# Geometric convergence of polynomial chaos for an uncertain bond-layer conductance

## Premises and conventions

An upper die dissipates a steady heat flow $\Phi$. All of it crosses a bond layer into a lower die, whose bonded face is held at a fixed reference temperature. Each bonded face is isothermal, so the bond layer is described by one total conductance $G$, measured in W/K. The temperature rise of the upper die above the reference is then $\theta=\Phi/G$.

The conductance is uncertain and is written as

$$G(u)=G_0(1+d\,u),\qquad 0<d<1,$$

where $u$ is uniformly distributed on $[-1,1]$, with density $1/2$. The heat flow and $G_0$ are independent of $u$. Since $d<1$, the conductance is positive for every admissible $u$. With $\theta_0=\Phi/G_0$,

$$\theta(u)=\frac{\theta_0}{1+d\,u}.$$

Averages are denoted by $\langle f\rangle=\tfrac12\int_{-1}^{1}f(u)\,du$. The Legendre polynomials $P_n$ are normalised by $P_n(1)=1$, so that

$$\langle P_mP_n\rangle=\frac{\delta_{mn}}{2n+1},\qquad P_n(-u)=(-1)^nP_n(u),\qquad |P_n(u)|\le 1\ \text{ on }[-1,1].$$

The polynomial chaos expansion for this distribution is the Legendre series $\theta=\sum_{n\ge0}c_nP_n$. For real $z>1$, the Legendre function of the second kind is taken in Neumann's form,

$$Q_n(z)=\frac12\int_{-1}^{1}\frac{P_n(t)}{z-t}\,dt .$$

Three abbreviations are used throughout:

$$s=\sqrt{1-d^2},\qquad r=\frac{1+s}{d},\qquad a=\frac{s}{1+s}.$$

Because $0<d<1$, we have $s>0$ and $r>1$.

## Projection onto the Legendre polynomials

Multiplying the series by $P_n$ and averaging gives $c_n=(2n+1)\langle\theta P_n\rangle$. Hence

$$c_n=\frac{2n+1}{2}\,\frac{\theta_0}{d}\int_{-1}^{1}\frac{P_n(u)}{1/d+u}\,du .$$

Substitute $u=-t$. The parity of $P_n$ supplies a factor $(-1)^n$, and the denominator becomes $1/d-t$. The remaining integral is $2Q_n(1/d)$, so

$$\boxed{\,c_n=\frac{\Phi}{G_0d}\,(-1)^n(2n+1)\,Q_n(1/d)\,}$$

For $n=0$, Neumann's integral is elementary and gives the mean rise:

$$c_0=\langle\theta\rangle=\frac{\theta_0}{2d}\ln\frac{1+d}{1-d}.$$

If a fixed thermal resistance $R_s$ is placed in series with the bond layer, the rise gains the constant $\Phi R_s$. A constant is a multiple of $P_0$, so this changes $c_0$ and leaves every other coefficient as it stands.

## An integral with a positive integrand

The decay of $Q_n$ is hidden in Neumann's integral by the oscillation of $P_n$. Rodrigues' formula removes the oscillation:

$$P_n(t)=\frac{1}{2^n n!}\frac{d^n}{dt^n}(t^2-1)^n .$$

Insert it and integrate by parts $n$ times. The boundary terms vanish, because every derivative of $(t^2-1)^n$ of order below $n$ is zero at $t=\pm1$. The $n$ sign changes turn $(t^2-1)^n$ into $(1-t^2)^n$, and the $n$th derivative of $1/(z-t)$ is $n!/(z-t)^{n+1}$. Therefore

$$Q_n(z)=\frac{1}{2^{n+1}}\int_{-1}^{1}\frac{(1-t^2)^n}{(z-t)^{n+1}}\,dt .$$

The integrand is positive inside the interval, so $Q_n(z)>0$, and the sign of $c_n$ is $(-1)^n$.

Next, set $A=\sqrt{z+1}$ and $B=\sqrt{z-1}$, and change the variable from $t$ to $x$ through

$$t=\frac{e^xA-B}{e^xA+B}.$$

As $x$ runs from $-\infty$ to $\infty$, $t$ increases from $-1$ to $1$. Direct algebra gives

$$1-t=\frac{2B}{e^xA+B},\qquad 1+t=\frac{2e^xA}{e^xA+B},\qquad \frac{dt}{dx}=\frac{2e^xAB}{(e^xA+B)^2}=\frac{1-t^2}{2}.$$

With $z-1=B^2$ and $B^2+2=A^2$,

$$z-t=B^2+(1-t)=\frac{AB\,(e^xB+A)}{e^xA+B}.$$

The quotient follows from $A^2+B^2=2z$ and $AB=\sqrt{z^2-1}$:

$$\frac{1-t^2}{z-t}=\frac{4e^x}{(e^xA+B)(e^xB+A)}=\frac{2}{z+\sqrt{z^2-1}\cosh x}.$$

The factor $(1-t^2)/2$ from $dt$ raises the power of $1-t^2$ to $n+1$. The integrand is then the $(n+1)$th power of this quotient, divided by $2^{n+2}$. It is even in $x$, which yields Heine's integral

$$Q_n(z)=\int_0^\infty\frac{dx}{\left(z+\sqrt{z^2-1}\cosh x\right)^{n+1}} .$$

## Separating the geometric factor

At $z=1/d$ we have $\sqrt{z^2-1}=s/d$. The base of the power becomes

$$\frac1d+\frac sd\cosh x=\frac{1+s}{d}+\frac sd(\cosh x-1)=r\,[\,1+a(\cosh x-1)\,].$$

Thus $Q_n(1/d)=r^{-n-1}J_n$, where

$$J_n=\int_0^\infty\frac{dx}{[\,1+a(\cosh x-1)\,]^{n+1}} .$$

Since $d\,r=1+s$, the coefficients take the form

$$c_n=(-1)^n\,\theta_0\,\frac{(2n+1)\,J_n}{1+s}\;r^{-n}.$$

The geometric factor now stands apart. It remains to show that $J_n$ varies algebraically with $n$.

## An upper bound for each coefficient

From $\cosh x-1\ge x^2/2$ it follows that

$$J_n\le\int_0^\infty\frac{dx}{(1+ax^2/2)^{n+1}}=\sqrt{\frac{\pi}{2a}}\;\frac{\Gamma(n+\frac12)}{\Gamma(n+1)} .$$

For $n\ge1$, the Cauchy–Schwarz inequality applied to $\Gamma(n+\frac12)=\int_0^\infty y^{(n-1)/2}\,y^{n/2}\,e^{-y}\,dy$ gives $\Gamma(n+\frac12)^2\le\Gamma(n)\Gamma(n+1)$. The squared ratio of gamma functions is therefore at most $\Gamma(n)/\Gamma(n+1)=1/n$. Hence $J_n\le\sqrt{\pi/(2an)}$ and

$$|c_n|\le\theta_0\,(2n+1)\sqrt{\frac{\pi}{2n\,s(1+s)}}\;r^{-n},\qquad n\ge1.$$

## The leading behaviour

The bound alone does not exclude a faster decay. To settle the rate, put $m=n+1$ and $x=y/\sqrt m$:

$$\sqrt m\,J_n=\int_0^\infty\left[1+a\left(\cosh\frac{y}{\sqrt m}-1\right)\right]^{-m}dy .$$

For fixed $y$, the expansion $\cosh(y/\sqrt m)-1=y^2/(2m)+O(m^{-2})$ shows that the integrand tends to $e^{-ay^2/2}$. For every $m\ge1$, Bernoulli's inequality gives

$$\left[1+a\left(\cosh\frac{y}{\sqrt m}-1\right)\right]^{m}\ge\left(1+\frac{ay^2}{2m}\right)^m\ge1+\frac{ay^2}{2}.$$

The integrand is thus bounded by the integrable function $1/(1+ay^2/2)$, which does not depend on $m$. Dominated convergence permits the limit under the integral:

$$\lim_{n\to\infty}\sqrt{n+1}\,J_n=\int_0^\infty e^{-ay^2/2}\,dy=\sqrt{\frac{\pi}{2a}} .$$

Inserting this into the separated form of $c_n$, with $(2n+1)/\sqrt{n+1}\sim2\sqrt n$, gives

$$\boxed{\,c_n\sim(-1)^n\,\theta_0\sqrt{\frac{2\pi n}{s(1+s)}}\;r^{-n},\qquad r=\frac{1+\sqrt{1-d^2}}{d}\,}$$

The algebraic factor is $\sqrt n$. Its $n$th root tends to 1, so $|c_n|^{1/n}\to1/r$, and the geometric rate is $1/r$.

## Convergence of the series and truncation error

The bound on $|c_n|$ makes $\sum|c_n|$ finite. As $|P_n|\le1$, the series converges uniformly to a continuous function. That function has the same Legendre coefficients as $\theta$, and the Legendre polynomials are complete on $[-1,1]$, so the sum is $\theta(u)$ at every point.

Let $\theta_N=\sum_{n=0}^Nc_nP_n$. Orthogonality gives the mean-square truncation error

$$E_N^2=\langle(\theta-\theta_N)^2\rangle=\sum_{n>N}\frac{c_n^2}{2n+1}.$$

The scale for comparison is the root-mean-square rise, which follows from

$$\langle\theta^2\rangle=\frac{\theta_0^2}{2}\int_{-1}^{1}\frac{du}{(1+du)^2}=\frac{\theta_0^2}{1-d^2}=\frac{\theta_0^2}{s^2}.$$

Define the relative error $\varepsilon_N=E_N/\sqrt{\langle\theta^2\rangle}=sE_N/\theta_0$. By Parseval's identity it can be evaluated from the retained coefficients:

$$\varepsilon_N^2=1-\frac{s^2}{\theta_0^2}\sum_{n=0}^{N}\frac{c_n^2}{2n+1}.$$

To bound it, insert the coefficient bound into the tail. For $n\ge N+1$ we have $(2n+1)/n\le2+1/(N+1)$, and therefore

$$\varepsilon_N^2\le\frac{\pi s}{2(1+s)}\left(2+\frac1{N+1}\right)\frac{r^{-2N-2}}{1-r^{-2}} .$$

From $d^2=(1-s)(1+s)$ we get $r^{-2}=(1-s)/(1+s)$, so $1-r^{-2}=2s/(1+s)$. The factors containing $s$ cancel:

$$\varepsilon_N\le\sqrt{\frac{\pi}{2}\left(1+\frac{1}{2N+2}\right)}\;r^{-(N+1)} .$$

The same sum with the leading behaviour of $c_n$ gives the limit. The quantity $r^{2n}c_n^2/(2n+1)$ tends to $\pi\theta_0^2/[s(1+s)]$. Summing the geometric tail then gives

$$\varepsilon_N\sim\sqrt{\frac{\pi}{2}}\;r^{-(N+1)} .$$

The factor $\sqrt n$ of the coefficients has been cancelled by the norm of $P_n$, and the relative root-mean-square error is asymptotically a pure geometric sequence.

Since $1+1/(2N+2)\le3/2$ for $N\ge0$, a tolerance $\varepsilon$ is met whenever

$$N+1\ge\frac{\ln\!\left(\sqrt{3\pi/4}\,/\varepsilon\right)}{\ln r}.$$

The largest pointwise error also follows from the signs. At any $u$, $|\theta-\theta_N|\le\sum_{n>N}|c_n|$. At $u=-1$ we have $P_n(-1)=(-1)^n$, so each term $c_nP_n(-1)$ equals $|c_n|$ and the bound is attained. The largest error therefore lies at the lowest conductance, where the die is hottest:

$$\max_u|\theta-\theta_N|=\frac{\theta_0}{1-d}-\sum_{n=0}^{N}|c_n| .$$

## Illustration: a bonded die stack

Consider a model stack with a bonded area of 1 cm² and a heat flow of 40 W. The nominal bond conductance per area is assumed to be 4 W/(cm² K), and the relative half-width of its uniform distribution is assumed to be $d=$ 0.6. The results below belong to this model.

The nominal total conductance is $G_0=$ 4 W/K, and the nominal rise is $\theta_0=$ 10 K. The conductance ranges from 1.60 to 6.40 W/K, so the rise ranges from 6.25 to 25 K. The convergence parameters are $s=$ 0.800 and $r=$ 3.

The table lists the coefficients from the separated form, their leading behaviour, the relative root-mean-square error after truncation at degree $n$, and its upper bound.

| $n$ | $c_n$ (K) | leading form (K) | $\varepsilon_n$ | bound on $\varepsilon_n$ |
|---|---|---|---|---|
| 0 | 11.6 | – | 0.382 | 0.512 |
| 1 | −7.76 | −6.96 | 0.132 | 0.156 |
| 2 | 3.46 | 3.28 | 0.0445 | 0.0501 |
| 3 | −1.39 | −1.34 | 0.0150 | 0.0164 |
| 4 | 0.529 | 0.516 | 0.00502 | 0.00541 |
| 5 | −0.196 | −0.192 | 0.00168 | 0.00179 |

At $n=5$ the ratio of the coefficient to its leading form is 1.020.

The mean rise is $c_0=$ 11.6 K. The standard deviation, $\sqrt{\theta_0^2/s^2-c_0^2}$, is 4.77 K.

Let the tolerance on the relative root-mean-square error be 0.01. The sufficient condition reads $N+1\ge$ 4.58, which selects $N=4$. The table confirms that degree 4 meets the tolerance and degree 3 does not, so 4 is the smallest sufficient degree. The root-mean-square error at this degree is 0.0628 K.

The error rises with $d$ at every degree, and the gain from each added degree shrinks as $d$ approaches 1. The curves show the relative root-mean-square error $\varepsilon_N$ against the half-width $d$ for fixed truncation degrees $N=1$ to 4, with the tolerance of 0.01 as a horizontal line. At the model value $d=$ 0.6, marked by the vertical line, only the curve for $N=4$ lies below the tolerance.

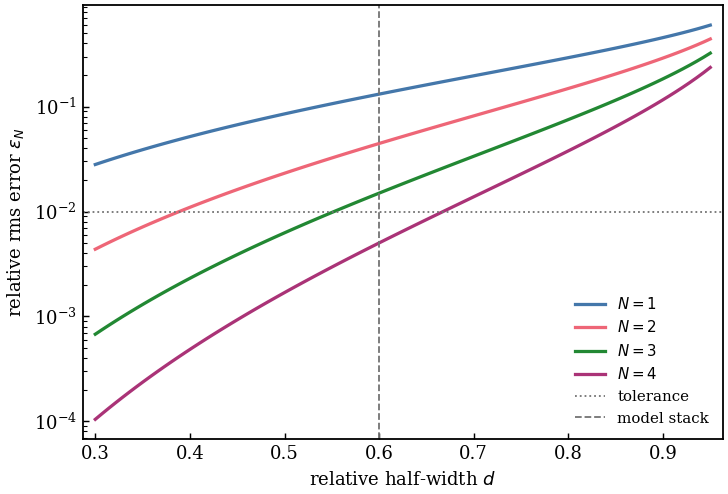

At the lowest conductance the degree-4 expansion falls short of the true model rise by 0.307 K. Relative to the rise at that point, the error is 0.0123, which exceeds the tolerance set for the root-mean-square error. A requirement on the hottest case must therefore be checked with the pointwise formula.